Best isothermal temperature for a fixed gettering time

A wafer holds dissolved metal above its solubility. Sinks inside the wafer collect the excess during an anneal of fixed length t at one temperature T. A hot anneal moves the metal quickly but leaves a high solubility behind. A cold anneal has a low solubility but moves the metal slowly. This guide finds the temperature that leaves the least dissolved metal. Cover the text below each "Predict" and answer before reading on.

1. Premises

(a) The metal starts fully dissolved and uniform, with concentration C₀. The sinks start free of metal.

(b) The sinks are n equal, isolated spheres per unit volume, each of capture radius r. Both n and r are fixed: they depend neither on time nor on temperature.

(c) Metal reaches a sink by steady diffusion with diffusivity D = D₀ exp(−E_m/k_BT). Far from a sink the concentration equals the mean dissolved concentration C.

(d) While a sink collects metal, the concentration at its surface is the solubility C_eq = C_s exp(−E_s/k_BT).

(e) E_m, E_s, D₀ and C_s are positive constants, and C₀ < C_s. The temperature is constant during the whole time t, and heating and cooling take no time.

The quantity to be minimised is C(t), the metal still dissolved at the end.

2. From diffusion to a capture rate

Around one sink, at distance ρ from its centre, the steady spherical profile that equals C_eq at ρ = r and tends to C far away is

c(ρ) = C − (C − C_eq) r/ρ.

Predict: does the total inflow through a sphere of radius ρ depend on ρ?

It does not. The slope is dc/dρ = (C − C_eq) r/ρ², so the inflow is

4πρ² D dc/dρ = 4πDr (C − C_eq).

The factor ρ² has cancelled, as a steady state requires. With n sinks per unit volume, the balance of dissolved metal is

dC/dt = −k (C − C_eq), with k = 4πnrD = k₀ exp(−E_m/k_BT) and k₀ = 4πnrD₀.

The capture rate k therefore has the activation energy E_m of the diffusivity.

At constant temperature C_eq is constant, so the excess C − C_eq decays exponentially from C₀ − C_eq:

C(t) = C_eq + (C₀ − C_eq) exp(−y), with y = kt.

The first term is the solubility floor. The second is the excess that had no time to reach a sink.

3. The range of temperatures that getter

Gettering needs C_eq < C₀. The two are equal at the temperature T_s given by

k_BT_s = E_s / ln(C_s/C₀),

which is positive and finite because C₀ < C_s. At T ≥ T_s the clean sinks collect nothing and have nothing to release, so C(t) = C₀. At T < T_s both C₀ − C_eq and y are positive, so C(t) < C₀. The best temperature must therefore lie below T_s.

4. Differentiate with respect to inverse temperature

Use β = 1/(k_BT). Cooling means increasing β, and the two Arrhenius laws become

dC_eq/dβ = −E_s C_eq,
dy/dβ = −E_m y.

Predict: when β increases, which term of C(t) falls and which change acts against it?

The solubility falls, but y falls too, so less of the excess is collected. The product and chain rules give

dC/dβ = (dC_eq/dβ)[1 − exp(−y)] − (C₀ − C_eq) exp(−y) dy/dβ
= −E_s C_eq [1 − exp(−y)] + E_m y (C₀ − C_eq) exp(−y).

Take out the positive factor E_s C_eq y exp(−y):

dC/dβ = E_s C_eq y exp(−y) × B,

B = (E_m/E_s)(C₀/C_eq − 1) − [exp(y) − 1]/y.

The sign of the slope is the sign of B. A stationary point has B = 0, which is

[exp(y) − 1]/y = (E_m/E_s)(C₀/C_eq − 1), with y = kt.

Both k and C_eq are taken at the temperature sought, so this is one equation for one unknown, T.

5. Show that the solution is the minimum

Predict: can B vanish at more than one temperature below T_s?

Write the left side of the condition as an integral:

[exp(y) − 1]/y = ∫₀¹ exp(yv) dv.

For every v > 0 the integrand increases with y and exceeds 1 when y > 0. The left side therefore increases with y and is larger than 1. Since y falls as β rises, the left side falls as β rises. The right side rises with β, because C_eq falls. Hence B increases strictly with β.

Now look at the two ends of the range.

At T → T_s from below, C₀/C_eq − 1 tends to 0, while the left side stays above 1. So B < 0, and cooling lowers C(t).

At T → 0, y tends to 0 and the left side tends to 1, while C₀/C_eq grows without bound. So B > 0, and further cooling raises C(t).

B is continuous and strictly increasing, so it crosses zero once. The slope dC/dβ changes there from negative to positive. The crossing is therefore the single minimum below T_s, and by section 3 it is the minimum over all temperatures.

If the furnace is limited to a window of temperatures below T_s that excludes this point, C(t) is monotonic across the window. The best setting is then the end of the window nearer to the crossing.

6. Three consequences

First, a ceiling that needs no knowledge of the sinks. The left side exceeds 1, so the optimum satisfies C₀/C_eq − 1 > E_s/E_m, or

C_eq < C₀ E_m/(E_m + E_s).

The best temperature lies below the one at which these two sides are equal.

Second, the least residue itself. Multiply the condition by C_eq exp(−y) E_s/E_m to obtain the uncollected excess:

(C₀ − C_eq) exp(−y) = C_eq (E_s/E_m)[1 − exp(−y)]/y.

Adding the floor C_eq gives

C_min = C_eq {1 + (E_s/E_m)[1 − exp(−y)]/y}.

Third, the effect of time.

Predict: if more time is available, should the anneal be hotter or colder?

It should be colder. At the old optimum a longer t raises y and hence the left side, so B becomes negative. Since B increases with β, its zero moves to larger β, which is a lower temperature. There C_eq is smaller, so the right side is larger, and the new y must be larger too. The rate k has dropped, but by a smaller factor than the one by which the time has grown.

7. Illustration: a 10 hour anneal

Take a model of iron at dislocations in multicrystalline silicon. The anneal lasts 10 hours, or 36000 s, and the metal starts at C₀ = 10¹³ cm⁻³. All material and sink parameters that follow are assumed, so the results belong to the model and are not measured properties of iron in silicon.

Assumed transport and solubility:
E_m = 0.7 eV, D₀ = 10⁻³ cm²/s
E_s = 2.9 eV, C_s = 10²⁶ cm⁻³

Assumed sinks:
dislocation density 10⁵ cm⁻²
capture sites along each dislocation 1000 per cm
capture radius r = 10 nm

The dislocation density is the line length per unit volume. Multiplied by the sites per unit length it gives n = 1.00 × 10⁸ cm⁻³. Then k₀ = 4πnrD₀ = 1.26 s⁻¹.

The metal is supersaturated below T_s = 1124 K. The ceiling of section 6 lowers the search limit to 1066 K.

Predict: will the optimum lie where the solubility floor equals the uncollected excess?

The condition balances slopes, not amounts, so equality is not required. Solving it numerically gives

T = 925.2 K, with y = 6.958 and C_eq = 1.60 × 10¹⁰ cm⁻³.

Check both sides:
[exp(y) − 1]/y = 151.0
(E_m/E_s)(C₀/C_eq − 1) = 151.0

The uncollected excess is 9.50 × 10⁹ cm⁻³, and the total residue is C_min = 2.55 × 10¹⁰ cm⁻³. This is a fraction 0.00255 of the starting metal.

Now shift the anneal by 50 K either way, keeping the time fixed:

Colder: C(t) = 1.50 × 10¹¹ cm⁻³, of which the solubility floor is 2.00 × 10⁹ cm⁻³.
Hotter: C(t) = 1.03 × 10¹¹ cm⁻³, of which the solubility floor is 1.03 × 10¹¹ cm⁻³.

Both residues exceed C_min. On the cold side most of the residue is metal that did not reach a sink in time. On the hot side most of it is metal that the solubility keeps dissolved.

The anneal temperature T is varied in the plot of the residue and its two parts, with t = 36000 s, C₀ = 10¹³ cm⁻³ and the assumed material and sink parameters held fixed. The residue follows the uncollected excess on the cold side and the solubility floor on the hot side. Its minimum, at 925.2 K, lies slightly hotter than the crossing of the two parts.

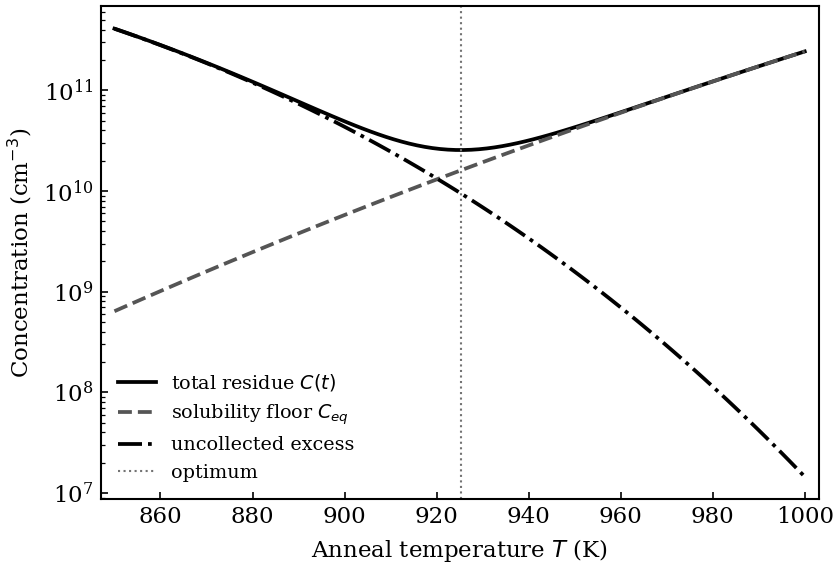

Doubling the time moves the model's optimum down to 881.6 K and raises y to 9.016, in the directions derived in section 6.